\section*{Ordinary and generalised least squares in split-plots}

\textbf{Conventions.} A split-plot experiment has $N$ wafers in $b$ batches. The $N\times b$ matrix $Z$ has $Z_{ui}=1$ if wafer $u$ belongs to batch $i$ and $Z_{ui}=0$ otherwise, and each wafer belongs to one batch. The model matrix $X$ is $N\times p$ with rank $p$, a prime denotes the transpose, and the data obey
\begin{equation}
y=X\theta+e,\qquad \mathrm{E}(e)=0,\qquad V=\mathrm{Cov}(e)=\sigma_W^2 I+\sigma_B^2K,\qquad K=ZZ',
\label{model}
\end{equation}
with wafer variance $\sigma_W^2>0$, batch variance $\sigma_B^2>0$ and variance ratio $r=\sigma_B^2/\sigma_W^2$. The ordinary and generalised least-squares estimators are
\begin{equation}
\hat\theta_O=(X'X)^{-1}X'y,\qquad \hat\theta_G=(X'V^{-1}X)^{-1}X'V^{-1}y .
\label{estimators}
\end{equation}
They are said to agree at a ratio $r$ if they are equal for every data vector $y$.

\textbf{Theorem.} The following statements are equivalent:
\begin{enumerate}
\item the estimators agree at one positive ratio $r$;
\item the estimators agree at every positive ratio $r$;
\item there is a $p\times p$ matrix $Q$ with
\begin{equation}
KX=XQ .
\label{condition}
\end{equation}
\end{enumerate}
Condition (\ref{condition}) says that the column space of $X$ is invariant under batch summation. Problem 2 proves that statement 1 implies statement 3, and Problem 3 proves that statement 3 implies statement 2. Statement 2 contains statement 1, which closes the circle.

\subsection*{Problem 1. Batch summation}

Show that $K$ replaces each entry of a vector by the sum over its batch, that $V$ is positive definite, and that (\ref{condition}) is the invariance of the column space, with
\begin{equation}
Q=(X'X)^{-1}X'KX .
\label{Q}
\end{equation}
For batches of equal size $n$, find the action of $K$ on vectors that are constant within batches and on vectors whose batch sums vanish.

\textbf{Solution.} The entry $K_{uv}=\sum_i Z_{ui}Z_{vi}$ is 1 if wafers $u$ and $v$ share a batch and 0 otherwise. Hence $(Kz)_u$ is the sum of $z$ over the batch of wafer $u$. For every $z\neq0$,
\begin{equation}
z'Vz=\sigma_W^2\,z'z+\sigma_B^2\,(Z'z)'(Z'z)\ \ge\ \sigma_W^2\,z'z>0,
\end{equation}
so $V$ is positive definite and $V^{-1}$ exists. Since $X$ has full column rank, $X'X$ and $X'V^{-1}X$ are invertible as well, and both estimators in (\ref{estimators}) are defined.

The column space is invariant if $K$ maps each column of $X$ to a linear combination of the columns of $X$. Writing the coefficients of these combinations as the columns of $Q$ gives (\ref{condition}). Conversely, (\ref{condition}) gives $KXc=X(Qc)$ for every $c$, which is invariance. Multiplying (\ref{condition}) from the left by $(X'X)^{-1}X'$ gives (\ref{Q}), so $Q$ is unique.

If all batches have $n$ wafers, summing a batch-constant vector multiplies it by $n$. Therefore
\begin{equation}
Kz=nz\ \ (z\ \mbox{constant within batches}),\qquad Kz=0\ \ (\mbox{all batch sums of }z\mbox{ zero}).
\label{eigen}
\end{equation}

\subsection*{Problem 2. Agreement at one ratio forces invariance}

Let the estimators agree at one ratio $r>0$. Show that (\ref{condition}) holds.

\textbf{Solution.} Equality for every $y$ means equality of the matrices that multiply $y$:
\begin{equation}
(X'X)^{-1}X'=(X'V^{-1}X)^{-1}X'V^{-1}.
\end{equation}
Multiply from the left by $X'X$ and from the right by $V$:
\begin{equation}
X'V=X'X\,(X'V^{-1}X)^{-1}X' .
\end{equation}
The matrices $V$, $X'X$ and $X'V^{-1}X$ are symmetric, so the transpose of this equation is
\begin{equation}
VX=XA,\qquad A=(X'V^{-1}X)^{-1}X'X .
\end{equation}
Insert $V=\sigma_W^2(I+rK)$ and solve for $KX$, which is possible because $r>0$:
\begin{equation}
KX=X\,\frac{1}{r}\left(\frac{A}{\sigma_W^2}-I\right).
\end{equation}
This is (\ref{condition}). By (\ref{Q}) the matrix behind $X$ does not depend on $r$.

\subsection*{Problem 3. Invariance gives agreement at every ratio}

Let (\ref{condition}) hold. Show that the estimators agree for every $r>0$ and that their common covariance matrix is
\begin{equation}
\mathrm{Cov}(\hat\theta)=\sigma_W^2\,(I+rQ)\,(X'X)^{-1}.
\label{cov}
\end{equation}

\textbf{Solution.} For any $r>0$, condition (\ref{condition}) gives
\begin{equation}
VX=XA,\qquad A=\sigma_W^2(I+rQ).
\label{VX}
\end{equation}
The matrix $VX$ has rank $p$ because $V$ is invertible. If $Ac=0$, then $VXc=0$ and so $c=0$; hence $A$ is invertible. Multiplying (\ref{VX}) by $V^{-1}$ from the left and by $A^{-1}$ from the right gives $V^{-1}X=XA^{-1}$, with transpose $X'V^{-1}=(A^{-1})'X'$. Consequently
\begin{equation}
\hat\theta_G=\left[(A^{-1})'X'X\right]^{-1}(A^{-1})'X'y=(X'X)^{-1}X'y=\hat\theta_O .
\end{equation}
The covariance of $\hat\theta_O$ is $(X'X)^{-1}X'VX(X'X)^{-1}$. With $VX=XA$ it becomes $A(X'X)^{-1}$, which is (\ref{cov}). The estimate is thus free of $r$, whereas its covariance depends on $r$ through the term $rQ$ if $Q\neq0$.

\subsection*{Problem 4. A small design that violates the condition}

Two batches hold wafers 1, 2 and wafers 3, 4. The model has an intercept and one factor with settings $x=(-1,0,0,1)'$. Show that the two slope estimators differ for every $r>0$, and that the variance of the ordinary slope exceeds that of the generalised slope by
\begin{equation}
\mathrm{Var}(\hat\theta_O)-\mathrm{Var}(\hat\theta_G)=\frac{\sigma_B^4}{2(\sigma_W^2+\sigma_B^2)} ,
\label{loss}
\end{equation}
where $\hat\theta$ here denotes the slope.

\textbf{Solution.} Batch summation gives $Kx=(-1,-1,1,1)'$. Every combination of the intercept column and $x$ has equal entries for wafers 2 and 3, but $Kx$ does not. Condition (\ref{condition}) fails.

Let $P=K/2$, which replaces entries by batch means and satisfies $P^2=P$. Then
\begin{equation}
V^{-1}=\frac{I-P}{\sigma_W^2}+\frac{P}{\sigma_W^2+2\sigma_B^2}.
\end{equation}
The intercept column is orthogonal to $x$ both directly and with $V^{-1}$ between them, so the slopes are $x'y/x'x$ and $x'V^{-1}y/x'V^{-1}x$. The parts $Px=\frac12(-1,-1,1,1)'$ and $x-Px=\frac12(-1,1,-1,1)'$ each have squared length 1. With $t=\sigma_W^2/(\sigma_W^2+2\sigma_B^2)$,
\begin{equation}
\hat\theta_O=\frac{y_4-y_1}{2},\qquad
\hat\theta_G=\frac{(-y_1+y_2-y_3+y_4)+t\,(-y_1-y_2+y_3+y_4)}{2(1+t)} .
\end{equation}
The coefficient of $y_2$ in $\hat\theta_G$ is $(1-t)/[2(1+t)]$. It is positive because $t<1$, whereas $\hat\theta_O$ does not contain $y_2$. The estimators therefore differ.

Wafers 1 and 4 lie in different batches, so $\mathrm{Var}(\hat\theta_O)=(\sigma_W^2+\sigma_B^2)/2$. For the other slope,
\begin{equation}
\mathrm{Var}(\hat\theta_G)=\frac{1}{x'V^{-1}x}=\frac{\sigma_W^2(\sigma_W^2+2\sigma_B^2)}{2(\sigma_W^2+\sigma_B^2)} .
\end{equation}
Subtraction leaves $(\sigma_W^2+\sigma_B^2)^2-\sigma_W^2(\sigma_W^2+2\sigma_B^2)=\sigma_B^4$ in the numerator, which proves (\ref{loss}).

\subsection*{Problem 5. Star distances of a response-surface split-plot}

Films are deposited by LPCVD in batches at coded temperature $w_1$ and coded pressure $w_2$. Each wafer is then polished separately by CMP at coded down force $x_1$ and coded platen speed $x_2$. Ten batches of five wafers are laid out as follows, with $\alpha,\beta>0$:

\begin{center}
\begin{tabular}{lll}
Batches & $(w_1,w_2)$ & $(x_1,x_2)$ of the five wafers\\ \hline
4 corner & $(\pm1,\pm1)$ & $(\pm1,\pm1)$ and $(0,0)$\\
4 axial & $(\pm\beta,0)$, $(0,\pm\beta)$ & $(0,0)$ five times\\
2 centre & $(0,0)$ & $(\pm\alpha,0)$, $(0,\pm\alpha)$ and $(0,0)$
\end{tabular}
\end{center}

The mean response is the full second-order polynomial
\begin{equation}
\eta=a_0+\sum_j a_jw_j+\sum_j a_{jj}w_j^2+a_{12}w_1w_2+\sum_k h_k(w)\,x_k+\sum_k c_{kk}x_k^2+c_{12}x_1x_2,
\label{surface}
\end{equation}
where $h_k(w)=b_k+g_{1k}w_1+g_{2k}w_2$ and $j,k=1,2$. Show that $X$ has full rank and that the estimators agree if and only if
\begin{equation}
\frac{1}{\alpha^2}+\frac{1}{\beta^2}=\frac12 .
\label{star}
\end{equation}

\textbf{Solution.} \emph{Batch-constant combinations.} Suppose that $\eta$ is constant within every batch. In a corner batch, subtract the value at the wafer $(0,0)$ from the other four:
\begin{equation}
h_1x_1+h_2x_2+(c_{11}+c_{22})+c_{12}x_1x_2=0\qquad\mbox{for all four signs } x_1,x_2=\pm1 .
\end{equation}
The functions $1,x_1,x_2,x_1x_2$ are linearly independent on these four points, so $h_1=h_2=0$ and $c_{12}=0$ there. Since $h_k$ is linear in $w$ and vanishes at all four corners, $b_k=g_{1k}=g_{2k}=0$. In a centre batch the same subtraction gives $c_{11}\alpha^2=c_{22}\alpha^2=0$. A batch-constant combination therefore contains none of the terms with $x_1$ or $x_2$.

\emph{Full rank.} If $\eta$ vanishes on all wafers, it is batch-constant, and the terms $a$ alone remain. The centre batches give $a_0=0$. The pairs of axial batches give $\pm a_j\beta+a_{jj}\beta^2=0$, hence $a_j=a_{jj}=0$. A corner then gives $a_{12}=0$. All coefficients vanish, so $X$ has full rank.

\emph{Invariance.} By (\ref{eigen}), $K$ multiplies the columns of $1,w_j,w_j^2,w_1w_2$ by 5. The columns of $x_k$, $w_jx_k$ and $x_1x_2$ have zero batch sums, so $K$ maps them to zero. The batch sums of $x_1^2$, and likewise of $x_2^2$, are
\begin{equation}
4\ \mbox{(corner)},\qquad 0\ \mbox{(axial)},\qquad 2\alpha^2\ \mbox{(centre)} .
\label{sums}
\end{equation}
The vector $Kx_k^2$ is batch-constant. It lies in the column space if and only if a polynomial with the terms $a$ takes the values (\ref{sums}). The centre requires $a_0=2\alpha^2$. The axial batches require $a_j=0$ and $a_{jj}=-2\alpha^2/\beta^2$. Equality of the four corner values requires $a_{12}=0$, and their common value must satisfy
\begin{equation}
2\alpha^2-\frac{4\alpha^2}{\beta^2}=4 .
\end{equation}
Division by $4\alpha^2$ gives (\ref{star}), and the theorem turns invariance into agreement. Because both terms in (\ref{star}) are positive, each star distance must exceed $\sqrt2$.

\subsection*{Problem 6. Application to LPCVD and CMP}

Take the design of Problem 5 with $\alpha=\beta=2$. The response is the film thickness left after polishing. The model assumes standard deviations $\sigma_W=2$ nm between wafers of a batch and $\sigma_B=3$ nm between batches. Illustrative batch means are

\begin{center}
\begin{tabular}{lcccccc}
$(w_1,w_2)$ & $(1,1)$ & $(1,-1)$ & $(-1,1)$ & $(-1,-1)$ & $(2,0)$ & $(-2,0)$\\ \hline
Mean in nm & 412 & 408 & 391 & 395 & 423 & 381
\end{tabular}
\end{center}

Show that the generalised estimates need no variance ratio. Find the temperature slope $\hat a_1$ and the standard errors of $\hat a_1$, $\hat b_1$, $\hat g_{11}$ and $\hat c_{11}$.

\textbf{Solution.} Since $\frac14+\frac14=\frac12$, condition (\ref{star}) holds. Ordinary least squares gives the generalised estimates for every positive ratio.

\emph{Temperature slope.} The column $w_1$ is orthogonal to all other columns by the sign symmetry of the design. Its squared length is $S_w=5(4+2\cdot2^2)=60$. With batch means $\bar y$,
\begin{equation}
\hat a_1=\frac{5}{S_w}\left[\bar y_{1,1}+\bar y_{1,-1}-\bar y_{-1,1}-\bar y_{-1,-1}+2\,(\bar y_{2,0}-\bar y_{-2,0})\right]=9.83\ \mbox{nm}
\end{equation}
per coded unit. The batches with $w_1=0$ have weight zero.

\emph{Slopes and interaction.} If a column $z$ is orthogonal to all others and $Kz=\lambda z$, its coefficient is $z'y/z'z$ with variance $(\sigma_W^2+\lambda\sigma_B^2)/z'z$. Here $\lambda=5$ for $w_1$, and $\lambda=0$ for $x_1$ and $w_1x_1$. The latter two columns have squared lengths $S_x=4\cdot4+2\cdot2\cdot2^2=32$ and $S_{wx}=4\cdot4=16$. Thus
\begin{equation}
\mathrm{Var}(\hat a_1)=\frac{\sigma_W^2+5\sigma_B^2}{S_w},\qquad
\mathrm{Var}(\hat b_1)=\frac{\sigma_W^2}{S_x},\qquad
\mathrm{Var}(\hat g_{11})=\frac{\sigma_W^2}{S_{wx}} .
\end{equation}

\emph{Polishing curvature.} Put $u=x_1^2+x_2^2$ and $v=x_1^2-x_2^2$. Then
\begin{equation}
c_{11}x_1^2+c_{22}x_2^2=\frac{c_{11}+c_{22}}{2}\,u+\frac{c_{11}-c_{22}}{2}\,v .
\end{equation}
By the invariance just shown, $Ku/5$ is a combination of the columns without $x_1,x_2$. Replacing $u$ by $\tilde u=u-Ku/5$ changes the coefficients $a$ but leaves the coefficient of $u$ unchanged. Both $\tilde u$ and $v$ have zero batch sums, and they are orthogonal to each other and to all remaining columns. In a corner batch $u$ is 2 on four wafers and 0 on one; in a centre batch it is 4 on four wafers and 0 on one. The squared lengths are
\begin{equation}
\tilde u'\tilde u=4\left[4\left(\frac25\right)^2+\left(\frac85\right)^2\right]+2\left[4\left(\frac45\right)^2+\left(\frac{16}{5}\right)^2\right]=38.4,\qquad v'v=2\cdot4\cdot4^2=128.
\end{equation}
As $c_{11}$ is the sum of the two coefficients and these are uncorrelated,
\begin{equation}
\mathrm{Var}(\hat c_{11})=\sigma_W^2\left(\frac{1}{\tilde u'\tilde u}+\frac{1}{v'v}\right).
\end{equation}
The batch variance drops out of this curvature. The standard errors in the model are

\begin{center}
\begin{tabular}{llc}
Coefficient & Meaning & Standard error in nm\\ \hline
$\hat a_1$ & LPCVD temperature & 0.904\\
$\hat b_1$ & CMP down force & 0.354\\
$\hat g_{11}$ & temperature times down force & 0.500\\
$\hat c_{11}$ & down force squared & 0.368
\end{tabular}
\end{center}

Agreement of the estimates does not extend to an error analysis that treats the wafers as independent. With variance $\sigma_W^2+\sigma_B^2$ for each wafer, such an analysis would assign $\hat a_1$ the standard error
\begin{equation}
\sqrt{\frac{\sigma_W^2+\sigma_B^2}{S_w}}=0.465\ \mbox{nm},
\end{equation}
which is too small by the factor $\sqrt{(1+5r)/(1+r)}=1.94$. For $\hat b_1$ it would give a value too large by the factor $\sqrt{1+r}=1.80$. The variance components are therefore needed for the standard errors, while the fitted surface is independent of them.

The standard errors of $\hat a_1$ and $\hat b_1$ in the split-plot model are compared with those of an analysis that treats the wafers as independent, as functions of $\sigma_B$ for $\alpha=\beta=2$ and $\sigma_W=2$ nm. The two analyses coincide at $\sigma_B=0$. As $\sigma_B$ grows, the independent-wafer analysis increasingly understates the error of $\hat a_1$ and overstates that of $\hat b_1$, which stays constant in the split-plot model.

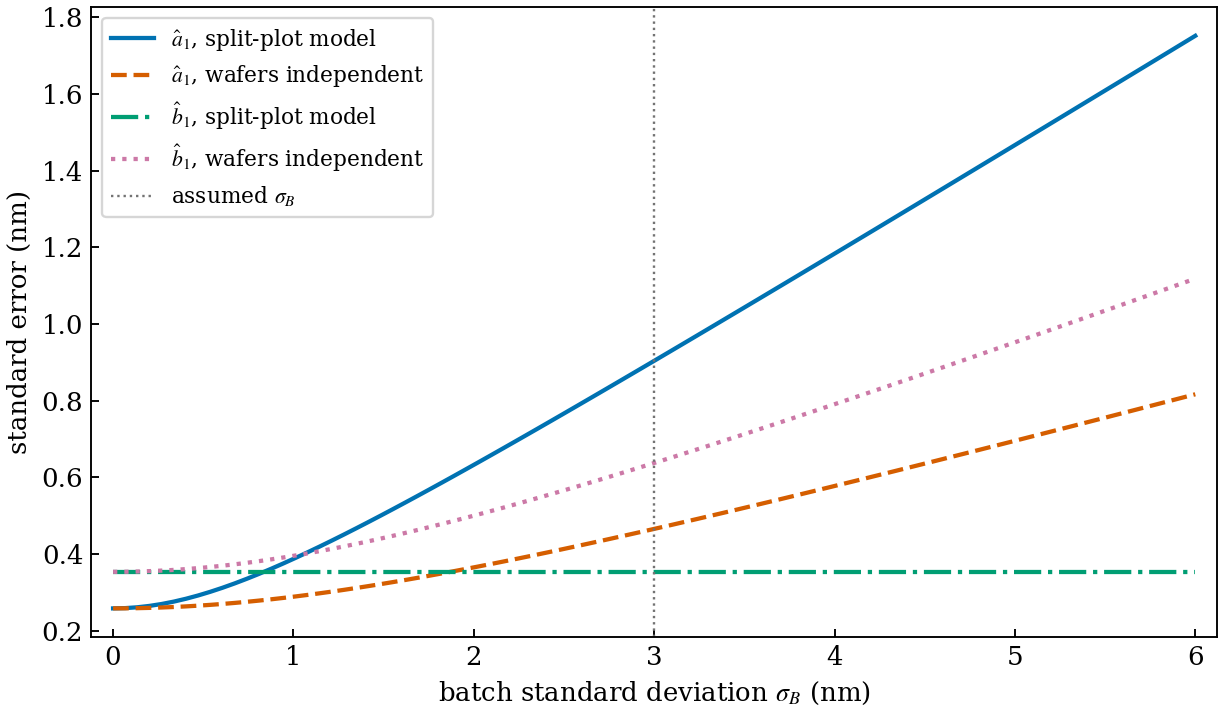

